# Choosing a trial state for an excited molecule

**Problem.** Butadiene's $2A_g$ state is the lowest excited singlet with the same full symmetry as the ground state. It has been solved exactly (full CI) in a model with four π electrons, fixed nuclei and all electron interactions multiplied by $\lambda$. You want a simple stand-in for it, built from these pieces:

- **A**: a triplet on each double bond, the two coupled to total spin zero
- **B**: one electron promoted, an equal-weight combination of HOMO→LUMO+1 and HOMO−1→LUMO
- **C**: both HOMO electrons promoted to the LUMO

B and C use the same set of Hartree–Fock orbitals. Which stand-in is best if you may use (a) one piece, (b) either A alone or a mixture of B and C?

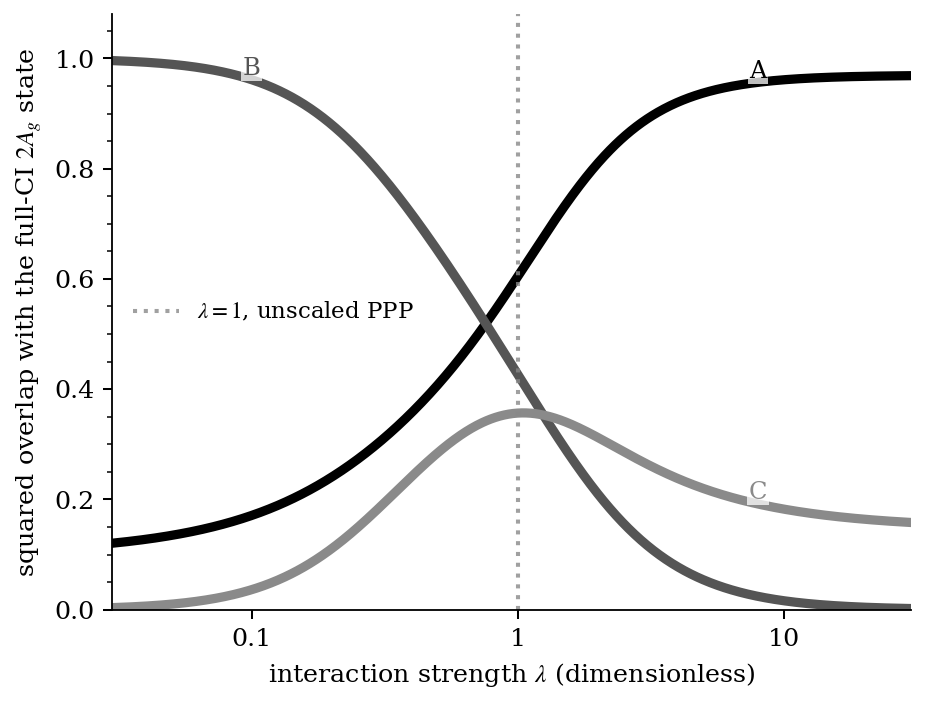

**(a) One piece.** Take the highest curve. B wins to the left of its crossing with A, and A wins to the right. Weak interactions favour promoting an electron between orbitals. Strong ones penalise uneven charge, and A keeps exactly one π electron on every carbon. The crossing lies left of the dotted line, so the unscaled model chooses A.

**(b) A mixture.** Squared overlaps add only for orthogonal pieces. B and C qualify, because they promote different numbers of electrons. Their best normalised mixture therefore scores

$$P_{BC}=P_B+P_C,$$

where $P$ is the height of a curve. On the dotted line,

$$P_{BC}\approx0.43+0.36=0.79.$$

Compare that with A on the same line: the mixture now wins.

To find where its lead ends, go to the crossing of B and C. Both stand at about 0.35, giving 0.70, while A is at about 0.67. Just beyond, near $\lambda\approx1.3$, A takes over.

**Check.** Could A and B be added too? At $\lambda=0.1$ they would give $0.17+0.96=1.13$. A total above 1 is impossible for orthogonal states, so A and B overlap: the "triplet pair" and the "single promotion" are partly the same state.